# Poole–Frenkel slope in a polar AlGaN barrier: limits and scaling

## 1. Premises

A Ni gate sits on Al$_x$Ga$_{1-x}$N/GaN with $x$ = 0.25 at $T$ = 300 K. Electrons leave traps in the barrier for a continuum of dislocation-related states. Each trap is neutral when filled and positive when empty. Its depth $\Phi$ is measured from the continuum edge.

$F$ is the magnitude of the total, uniform barrier field, polarisation included, and $q>0$. The absolute permittivity $\varepsilon_{\rm hf}$ screens the trap, on the premise that the lattice does not follow the escaping electron. Screening is isotropic, escape is thermal, and tunnelling is left out.

The emitted density is proportional to the emission factor and drifts with constant mobility. $J$ is the gate-to-channel component. The opposite component, which cancels it at zero bias, is left out under reverse bias.

## 2. Dimensions first

**Predict:** how does the barrier lowering $\Delta$ scale with $F$?

The Coulomb strength $q^2/\varepsilon_{\rm hf}$ is energy × length, and $qF$ is energy / length. Their one combination with the dimension of energy gives $\Delta\propto\sqrt{q^3F/\varepsilon_{\rm hf}}$.

For the factor, take the potential energy along the force on the electron:

$$U(r)=-\frac{q^2}{4\pi\varepsilon_{\rm hf}r}-qFr .$$

Setting $U'=0$ gives $r_m=\sqrt{q/(4\pi\varepsilon_{\rm hf}F)}$, where $U(r_m)=-\Delta$ and

$$\Delta=q\sqrt{\frac{qF}{\pi\varepsilon_{\rm hf}}} .$$

With $J=CF\,e^{-(\Phi-\Delta)/kT}$ and $C$ independent of $F$,

$$\ln\frac JF=\ln C-\frac{\Phi}{kT}+S\sqrt F,\qquad S=\frac{q}{kT}\sqrt{\frac{q}{\pi\varepsilon_{\rm hf}}} .$$

Thus $S\propto T^{-1}\varepsilon_{\rm hf}^{-1/2}$, independent of $\Phi$. Two dimensionless groups remain: $w=\Phi/kT$ and

$$u=\frac{\Delta}{kT}=\sqrt{\frac F{F_0}},\qquad F_0=\frac{\pi\varepsilon_{\rm hf}(kT)^2}{q^3}=\frac1{S^2}.$$

For an assumed relative permittivity $\varepsilon_{\rm hf}/\varepsilon_0$ = 5, $S$ = 0.0131 (cm/V)$^{1/2}$ and $F_0$ = 5800 V/cm.

## 3. Small and large $u$

The straight line assumes escape along the force. Now let emission have equal weight per solid angle. At angle $\theta$ from the force, the forward lowering is $\Delta\sqrt{\cos\theta}$; backward directions are assigned the zero-field rate.

**Predict:** does the slope survive at weak field?

The exponential $e^u$ is replaced by

$$H(u)=\frac12+\frac12\int_0^1e^{u\sqrt s}\,ds=\frac12+\frac{1+(u-1)e^u}{u^2}.$$

The local slope is $S\,g(u)$, with $g=H'/H$. Expanding $H=1+u/3+u^2/8+\dots$ gives

$$g=\frac13+\frac{5u}{36}+\dots\quad(u\ll1).$$

For large $u$, $H\simeq(u-1)e^u/u^2$, so

$$g=1-\frac1u+\dots\quad(u\gg1).$$

The slope starts at $S/3$ and tends to $S$. Define the crossover by the midpoint $g=2/3$, which lies at $u_\times$ = 2.46.

The angularly averaged slope ratio $g(u)$ is compared with its weak-field limit $1/3$ and the straight-line value 1; it depends on $u$ alone, so no other parameter has to be fixed. The curve leaves the lower limit gradually, passes the midpoint at $u_\times$ = 2.46, and approaches the straight-line value from below.

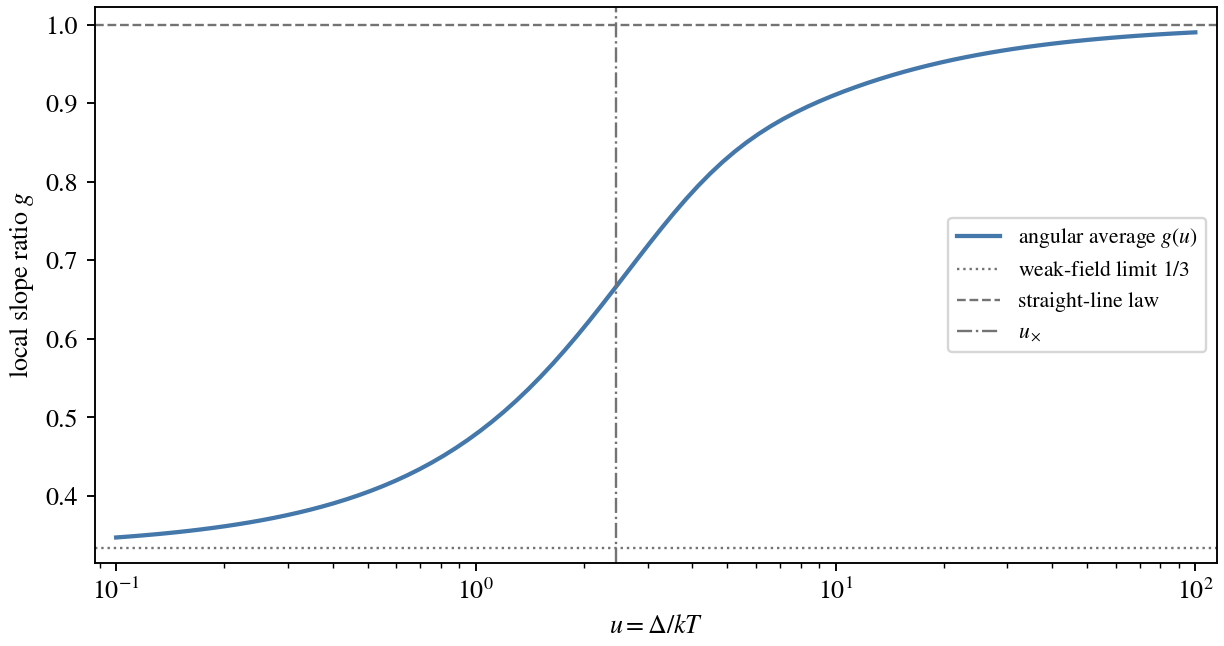

## 4. The polarisation field

**Predict:** does reverse bias raise or lower $F$?

Take a barrier without space charge and zero field in the GaN below the electron gas. Gauss's law gives

$$F=\frac{q(N_p-n_s)}{\varepsilon_s},$$

where $N_p$ is the positive polarisation sheet density at the interface, $n_s$ the electron density and $\varepsilon_s$ the static permittivity. Depletion lowers $n_s$ and raises $F$.

The model assumes $N_p$ = 1.2 × 10¹³ cm$^{-2}$, zero-bias density $n_0$ = 8 × 10¹² cm$^{-2}$ and $\varepsilon_s/\varepsilon_0$ = 10.

| State | $F$ (V/cm) | $\Delta$ (eV) | $u$ | $g$ |
|---|---|---|---|---|
| $n_s=n_0$ | 7.24 × 10⁵ | 0.289 | 11.2 | 0.919 |
| $n_s=0$ | 2.17 × 10⁶ | 0.500 | 19.3 | 0.951 |

Write $F=F_b+F_a$, where $F_b$ is the zero-bias field and $F_a$ the increase under bias. If $\ln(J/F)$ is plotted against $\sqrt{F_a}$ instead, the straight-line law gives the apparent slope

$$S_a=S\sqrt{\frac{y}{1+y}},\qquad y=\frac{F_a}{F_b}.$$

For small $y$, $S_a\simeq S\sqrt y\,(1-y/2)$; for large $y$, $S_a\simeq S[1-1/(2y)]$. The leading forms meet at $y=1$. Full depletion gives $y$ = 2 and $S_a/S$ = 0.816: omitting the polarisation field from the abscissa lowers the slope.

## 5. Where the crossovers lie

Vary one parameter at a time from the zero-bias field state, holding the others fixed:

| Parameter | Towards $S/3$ | Towards $S$ | Crossover $u=u_\times$ |
|---|---|---|---|
| $F$ | small | large | 3.50 × 10⁴ V/cm |
| $T$ | large | small | 1360 K |
| $\varepsilon_{\rm hf}/\varepsilon_0$ | large | small | 103 |

In the last two rows $S$ itself changes too. The regimes concern the ratio $g$.

**Predict:** what does trap depth control, if not $S$?

It sets the remaining barrier along the force:

$$E=\Phi-\Delta=\Phi\left(1-\sqrt{\frac F{F_c}}\right),\qquad F_c=\frac{\pi\varepsilon_{\rm hf}\Phi^2}{q^3}.$$

For $\Phi\gg\Delta$, $E/\Phi=1-\Delta/\Phi$ stays near 1. Just below $F_c$, $E\simeq\Phi(1-F/F_c)/2$. The barrier vanishes at $\Phi=\Delta$. Thermal activation requires $E\gg kT$; its boundary $E=kT$ lies at $\sqrt F=\sqrt{F_c}-\sqrt{F_0}$.

For an assumed $\Phi$ = 0.6 eV, $F_c$ = 3.13 × 10⁶ V/cm and the boundary is 2.86 × 10⁶ V/cm. Full depletion stays below it, with $E/kT$ = 3.86.

## 6. Check yourself

At fixed $F$, double both $T$ and $\varepsilon_{\rm hf}$. What happens to $S$ and $u$?

**Answer:** both are multiplied by $1/(2\sqrt2)$. The straight-line slope falls by that factor, and the angular factor $g$ moves towards $1/3$.